Left-right correlation hole and charge fluctuation in a stretched bond

1. Statement

Two electrons share two equivalent sites A and B, which carry real orthonormal orbitals a(r) and b(r). An electron hops between the sites with amplitude −t, where t > 0. Placing both electrons on one site, instead of one on each, costs an energy U ≥ 0. The differential overlap a(r)b(r) is set to zero. Section 2 gives these premises in full. Define

W = √(U² + 16t²),   κ = U/W.   (1)

Then 0 ≤ κ < 1. The stretched-bond limit means t/U → 0, and in it κ → 1.

Holes. Let the reference electron be at a point on A. In the singlet ground state it is surrounded by a hole h = h_x + h_c, whose exchange part, correlation part and sum are

h_x = −(a² + b²)/2,   (2)

h_c = −κ(a² − b²)/2,   (3)

h = −(1 + κ)a²/2 − (1 − κ)b²/2.   (4)

The orbitals are evaluated at the position of the second electron. In the stretched-bond limit h_x keeps its form, while

h_c → −(a² − b²)/2,   h → −a².   (5)

For a reference electron on B, a and b change places.

Charge fluctuation. The population n_A of site A has mean 1, both in the restricted Hartree-Fock (RHF) state and in the ground state. Its variance is 1/2 in the RHF state, whatever t and U are. In the ground state it is

Var(n_A) = 2d = (1 − κ)/2 = (1/2)[1 − U/√(U² + 16t²)],   (6)

where d is the probability that A is doubly occupied. The variance falls monotonically from 1/2 as U/t grows, and in the stretched-bond limit

Var(n_A) ≈ 4t²/U².   (7)

Link between the two. Let Q_A and Q_B be the integrals of h over the sites A and B, with the reference electron on A. Then

Var(n_A) = 1 + Q_A = −Q_B.   (8)

The variance equals the fraction of the hole that lies on the other site.

2. Premises and definitions

The premises are those of the Pariser-Parr-Pople (PPP) model for two sites, and the results hold within them.

P1. Orbital space. The nuclei are fixed. Two electrons occupy the space spanned by the real orthonormal orbitals a and b, which a reflection exchanges. The Hamiltonian does not act on spin.

P2. Zero differential overlap. The product a(r)b(r) is set to zero in densities and in repulsion integrals. Space then divides into a region Ω_A, where b vanishes, and a region Ω_B, where a vanishes. A point is "on A" if it lies in Ω_A and a is nonzero there. The number of electrons in Ω_A is n_A.

P3. Interactions. Subscripts 1 and 2 on a function denote its values at r₁ and r₂. For a symmetric effective repulsion v(r₁, r₂), the integrals that survive P2 are

γ_AA = ∬ a₁² v a₂² dr₁ dr₂ = ∬ b₁² v b₂² dr₁ dr₂,

γ_AB = ∬ a₁² v b₂² dr₁ dr₂,

and we take γ_AA ≥ γ_AB. Each site has a core of unit positive charge. An electron on one site is attracted by the other core with energy −γ_AB, and the two cores repel each other with energy γ_AB. The energy of an electron in the field of its own core is taken as zero.

P4. Hopping. The hopping operator is K = K₁ + K₂, where K_i acts on electron i and turns a into −tb and b into −ta. The amplitude t > 0 is an independent parameter, to which P2 is not applied.

With n_A = n_A↑ + n_A↓, and likewise for B, these premises give

H = K + γ_AA(n_A↑n_A↓ + n_B↑n_B↓) + γ_AB(n_A − 1)(n_B − 1).   (9)

The last product expands to n_A n_B − n_A − n_B + 1. These terms are, in order, the repulsion of electrons on different sites, the two attractions by the other core, and the repulsion of the cores.

A singlet is the product of an antisymmetric spin function and a symmetric spatial function Ψ(r₁, r₂), here real and normalised to 1. Its spin-summed pair density and its density are

P(r₁, r₂) = 2Ψ²,   ρ(r₁) = ∫ P(r₁, r₂) dr₂.   (10)

Both integrate to 2: there are two ordered pairs and two electrons. Where ρ(r₁) is nonzero, P/ρ(r₁) is the density of the other electron when the reference electron is at r₁. The hole is the difference between this conditional density and the mean density:

h(r₁, r₂) = P(r₁, r₂)/ρ(r₁) − ρ(r₂).   (11)

The first term integrates over r₂ to 1 and the second to 2, so that

∫ h(r₁, r₂) dr₂ = −1.   (12)

The exchange hole h_x is defined as the hole of the RHF state. The correlation hole is h_c = h − h_x, with h the hole of the ground state. Since h and h_x both obey (12), h_c integrates to zero.

3. Proof

Step 1. Reduction of the Hamiltonian.

With two electrons, n_B − 1 = −(n_A − 1), so the last term of (9) is −γ_AB(n_A − 1)². The number of doubly occupied sites is 0 when n_A = 1, and 1 when n_A is 0 or 2. It therefore equals (n_A − 1)² as well. Hence

H = K + U(n_A − 1)²,   U = γ_AA − γ_AB.   (13)

This identifies the U of Section 1: it is the on-site repulsion less the intersite repulsion. The operator that it multiplies is the squared deviation of the population from 1.

Step 2. The ground state.

The four products of a and b can be combined into the orthonormal functions

Φ_C = (a₁b₂ + b₁a₂)/√2   (covalent singlet),

Φ_I = (a₁a₂ + b₁b₂)/√2   (even ionic singlet),

Φ_O = (a₁a₂ − b₁b₂)/√2   (odd ionic singlet),

Φ_T = (a₁b₂ − b₁a₂)/√2   (spatial part of the triplet).

By P4, K turns each of a₁a₂ and b₁b₂ into −t(a₁b₂ + b₁a₂), and each of a₁b₂ and b₁a₂ into −t(a₁a₂ + b₁b₂). It follows that

KΦ_C = −2tΦ_I,   KΦ_I = −2tΦ_C,   KΦ_O = KΦ_T = 0.

The operator (n_A − 1)² is 0 on Φ_C and Φ_T, and 1 on Φ_I and Φ_O. Thus Φ_T is an eigenfunction of H with energy 0, and Φ_O is one with energy U. The remaining two functions span a real symmetric block with diagonal elements 0 and U and off-diagonal element −2t. Its lower eigenvalue is the minimum of the energy over the normalised functions

Ψ = cos θ Φ_C + sin θ Φ_I.   (14)

That energy is

E(θ) = U sin²θ − 4t sin θ cos θ = U/2 − (U cos 2θ + 4t sin 2θ)/2.

The bracket is the scalar product of the unit vector (cos 2θ, sin 2θ) with the vector (U, 4t), whose length is W. It is largest when the two are parallel. The minimum therefore lies at

cos 2θ = U/W = κ,   sin 2θ = 4t/W = p,   (15)

which defines the bond order p, with κ² + p² = 1 and 0 < θ ≤ π/4. The energy there is

E₀ = (U − W)/2.   (16)

The trace of the block is U, so its other eigenvalue is (U + W)/2. For t > 0 we have W > U, and E₀ is negative while the other three energies are not. The function (14) with the angle (15) is thus the nondegenerate ground state. It is the full configuration interaction (CI) solution in the orbital space of P1. Its covalent and ionic weights are

cos²θ = (1 + κ)/2,   sin²θ = (1 − κ)/2.   (17)

Step 3. The RHF state.

Place both electrons in one real orbital, cos χ a + sin χ b, and write z = sin 2χ. Each electron contributes −tz to the mean of K. The probability that both are on the same site is cos⁴χ + sin⁴χ = 1 − z²/2. By (13) the energy is

−2tz + U(1 − z²/2).

On −1 ≤ z ≤ 1 the first term is smallest at z = 1, and the second takes its least value there too. The RHF orbital and energy are therefore

g = (a + b)/√2,   E_RHF = U/2 − 2t.   (18)

Multiplying out gives g₁g₂ = (Φ_C + Φ_I)/√2. The RHF state is the member θ = π/4 of the family (14). Any formula derived for that family in terms of κ = cos 2θ and p = sin 2θ gives its RHF counterpart on putting κ = 0 and p = 1. At U = 0 the RHF state is the ground state.

Step 4. Pair density and density.

Introduce the one-electron functions

s = a² + b²,   D = a² − b²,   m = ab.

By orthonormality their integrals are 2, 0 and 0. The squares and the cross product needed for Ψ² are

(a₁b₂ + b₁a₂)² = (s₁s₂ − D₁D₂)/2 + 2m₁m₂,

(a₁a₂ + b₁b₂)² = (s₁s₂ + D₁D₂)/2 + 2m₁m₂,

(a₁b₂ + b₁a₂)(a₁a₂ + b₁b₂) = s₁m₂ + m₁s₂.

In P = 2Ψ² they enter with the factors cos²θ, sin²θ and 2 sin θ cos θ. Adding them and using (15),

P = (s₁s₂ − κD₁D₂)/2 + 2m₁m₂ + p(s₁m₂ + m₁s₂).

Integration over r₂ gives ρ = s + 2pm. Premise P2 now sets m to zero, which leaves

P = (s₁s₂ − κD₁D₂)/2,   ρ = s = a² + b².   (19)

The density does not contain θ. Under P2 the RHF state and the ground state have the same density, and they differ in the term −κD₁D₂/2 of the pair density.

Step 5. The holes.

Inserting (19) in (11) gives

h(r₁, r₂) = −s₂/2 − (κ/2)(D₁/s₁)D₂.   (20)

For the RHF state κ = 0, so h_x = −s₂/2. This is (2). It does not depend on r₁: wherever the reference electron is, half of the exchange hole lies on each site.

The second term of (20) is then the correlation hole. For r₁ on A we have b₁ = 0 and D₁/s₁ = 1, which gives (3). Adding (2) and (3) gives (4), and letting κ → 1 gives (5). For r₁ on B we have D₁/s₁ = −1, and the correlation hole changes sign, which amounts to exchanging a and b.

With the reference electron on A, the conditional density of the other electron is

ρ + h = (1 − κ)a²/2 + (1 + κ)b²/2.   (21)

The correlation hole thus moves a probability κ/2 from the site of the reference electron to the opposite site. This transfer is the left-right correlation. In the stretched-bond limit it cancels the exchange hole on B and doubles it on A. The total hole −a² then removes the whole mean density of A, and the other electron has the density b².

The two parts can also be told apart by spin. The singlet spin function vanishes for equal spins, and each spin direction has the mean density ρ/2. The conditional density of the same spin as the reference electron is therefore zero, and its hole is −ρ₂/2 = h_x. The hole in the density of opposite spin is the remainder, P/ρ₁ − ρ₂/2 = h_c.

Step 6. The population variance.

In the state (14), the term a₁a₂ has n_A = 2, the term b₁b₂ has n_A = 0, and Φ_C has n_A = 1. By (17) the probabilities are

n_A = 2:   d = (sin²θ)/2 = (1 − κ)/4,

n_A = 1:   cos²θ = (1 + κ)/2,

n_A = 0:   (sin²θ)/2 = d.

The mean is 2d + (1 − 2d) = 1. The squared deviation from the mean is 1 in the first and third cases and 0 in the second, so

Var(n_A) = ⟨(n_A − 1)²⟩ = 2d = (1 − κ)/2.

This is (6). For the RHF state, κ = 0 gives the probabilities 1/4, 1/2 and 1/4 and the variance 1/2. They are the probabilities for two electrons that choose their sites independently, and they contain neither t nor U.

Step 7. Monotonic decrease and the stretched-bond limit.

With y = U/(4t), definition (1) reads κ = y/√(1 + y²). Its derivative with respect to y is 1/(1 + y²)^(3/2), which is positive. The variance therefore decreases monotonically from 1/2 at y = 0 towards 0 as y → ∞.

For U > 0 put x = 16t²/U², so that κ = (1 + x)^(−1/2). For x ≥ 0 this function has a positive second derivative and a negative third derivative. Taylor's theorem with the Lagrange remainder then gives, for x > 0,

1 − x/2 < κ < 1 − x/2 + 3x²/8.

Substitution in (6) yields

4t²/U² − 48t⁴/U⁴ < Var(n_A) < 4t²/U².   (22)

This proves (7). It also shows that the variance lies below 4t²/U² by less than the fraction 12t²/U² of that value.

Step 8. The variance from the hole.

The integral of P over both positions in Ω_A counts the ordered pairs of electrons on A, and so equals ⟨n_A(n_A − 1)⟩. By (11), P = ρ₁ρ₂ + ρ₁h. The first term contributes ⟨n_A⟩². In the second, the integral of h over r₂ in Ω_A is Q_A for every r₁ on A, by (4), so this term contributes ⟨n_A⟩Q_A. Hence

⟨n_A²⟩ − ⟨n_A⟩ = ⟨n_A⟩² + ⟨n_A⟩Q_A.

With ⟨n_A⟩ = 1 this is Var(n_A) = 1 + Q_A. The sum rule (12) reads Q_A + Q_B = −1, which completes (8). Direct integration of (4) gives

Q_A = −(1 + κ)/2,   Q_B = −(1 − κ)/2,   (23)

in agreement with (6). The contraction of the hole onto one site and the vanishing of the charge fluctuation are the same statement.

4. Consequences

Configuration mixing. Let u = (a − b)/√2 be the antibonding orbital. Then u₁u₂ = (Φ_I − Φ_C)/√2, and together with the expansion of g₁g₂ in Step 3 this turns (14) into

Ψ = cos φ g₁g₂ − sin φ u₁u₂,   φ = π/4 − θ.   (24)

From (15), sin 2φ = κ and cos 2φ = p. The doubly excited configuration has the weight

w = sin²φ = (1 − p)/2,

and therefore

κ = 2√(w(1 − w)).   (25)

The depth of the correlation hole is of first order in the amplitude sin φ, whereas the weight is of second order. In the stretched-bond limit p → 0 and w → 1/2: the hole −a² is reached when the two configurations have equal weights.

Energy. The correlation energy follows from (16) and (18):

E_c = E₀ − E_RHF = 2t − W/2.   (26)

It has two parts. The density is the same in both states, so the attraction by the cores does not change. The electron repulsion changes by the interaction of the density with the correlation hole. By (19), (20) and P3 this is

(1/2) ∬ ρ₁ h_c v dr₁ dr₂ = −(κ/4) ∬ D₁ v D₂ dr₁ dr₂ = −(κ/4)(2γ_AA − 2γ_AB) = −κU/2.

The hopping energy is ⟨K⟩ = −2tp, against −2t in the RHF state, and so rises by 2t(1 − p). The sum of the two changes is

−U²/(2W) + 2t − 8t²/W = 2t − W/2,

which reproduces (26). As t → 0 at fixed U > 0, the RHF energy tends to U/2, which is U times the RHF variance, while E₀ tends to 0. The interaction with the correlation hole removes this whole difference.

The Hellmann-Feynman theorem applies to the nondegenerate ground state of (13). It gives ∂E₀/∂U = ⟨(n_A − 1)²⟩ at fixed t, and differentiation of (16) returns (6). Since ∂E_RHF/∂U = 1/2 and E_c vanishes at U = 0,

E_c = ∫ [Var(n_A) − 1/2] dU′,   (27)

where the integral runs from U′ = 0 to U and the variance is that of the ground state with repulsion U′. The correlation energy is the accumulated reduction of the charge fluctuation.

Expansion in the interaction. At fixed t, the expansion of (6) in powers of U begins as 1/2 − U/(8t). It is generated by the binomial series of (1 + y²)^(−1/2), which converges for y < 1 and diverges for y > 1. This power series therefore does not converge for a bond stretched beyond the point U = 4t. At that point κ = 1/√2.

5. Numerical illustration: the π electrons of ethylene

Let a and b be the π orbitals on the two carbon atoms of a PPP model of ethylene, with the σ electrons absorbed into the cores. The cores are held a distance R apart. We assume an exponential form for the hopping amplitude and the Ohno form for the intersite repulsion:

t(R) = t₀ exp[−(R − R₀)/λ],

γ_AB(R) = γ_AA/√[1 + (4πε₀γ_AA R/e²)²].

Here e is the elementary charge and ε₀ the vacuum permittivity. The assumed parameters are γ_AA = 11 eV, t₀ = 2.5 eV, a reference distance R₀ = 1.35 Å and a decay length λ = 0.4 Å. All values below are results of this model.

As R grows, t decreases towards zero and U = γ_AA − γ_AB increases towards γ_AA. The ratio U/(4t) thus rises monotonically, and large R realises the stretched-bond limit. At R₀ and three larger distances, (13) and (1) give:

R (Å) | t (eV) | γ_AB (eV) | U (eV) | κ
1.35 | 2.500 | 7.66 | 3.34 | 0.317
1.60 | 1.338 | 6.97 | 4.03 | 0.602
2.00 | 0.492 | 6.02 | 4.98 | 0.930
2.50 | 0.141 | 5.10 | 5.90 | 0.995

The hole on the reference site, the variance, its limiting form and the correlation energy follow from (23), (6), (7) and (26). The RHF values are Q_A = −1/2 and Var(n_A) = 1/2 at each distance.

R (Å) | Q_A | Var(n_A) = −Q_B | 4t²/U² | E_c (eV)
1.35 | -0.659 | 0.341 | 2.24 | −0.272
1.60 | -0.801 | 0.199 | 0.440 | −0.675
2.00 | -0.965 | 0.0351 | 0.0392 | −1.69
2.50 | -0.998 | 0.00227 | 0.00229 | −2.68

At R₀ we have U < 4t. The doubly excited configuration has a weight of 2.6 percent, and by (25) it lowers the variance by 32 percent of the RHF value. The correlation hole lowers the electron repulsion by 0.530 eV at a cost of 0.258 eV in hopping energy. The limiting form (7) does not apply at this distance: it exceeds 1/2, the largest value that (6) can take.

The point U = 4t is reached at R = 1.69 Å, where the variance is 0.146. Beyond this distance the power series in U diverges.

How far must the bond be stretched before the limiting form (7) describes the charge fluctuation? The figure shows the ground-state variance (6) and 4t²/U² against R on a logarithmic scale, with γ_AA, t₀, R₀ and λ fixed at the values above: the variance, which is also the fraction of the hole on the other site, falls ever further below the RHF value 1/2. The limiting form approaches it from above, and is still too large by 71 percent at U = 4t, but by only 12 percent at R = 2.00 Å.

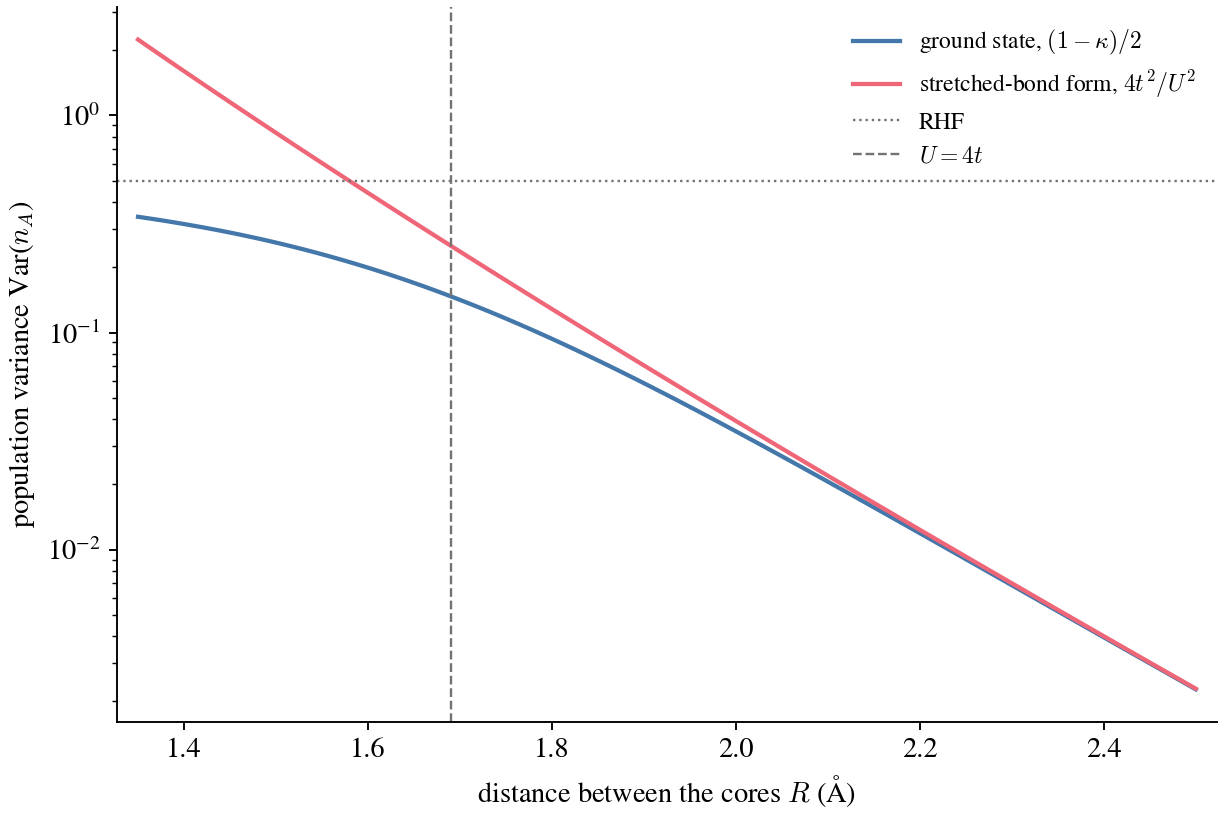

At R = 2.50 Å the variance lies 0.681 percent below 4t²/U², within the bound of 0.686 percent set by (22). The RHF energy is 2.67 eV, above the energy zero of two neutral sites, whereas the ground state lies at −0.0135 eV. The doubly excited configuration has a weight of 45.2 percent, and 99.8 percent of the hole lies on the atom of the reference electron, against one half in the RHF state.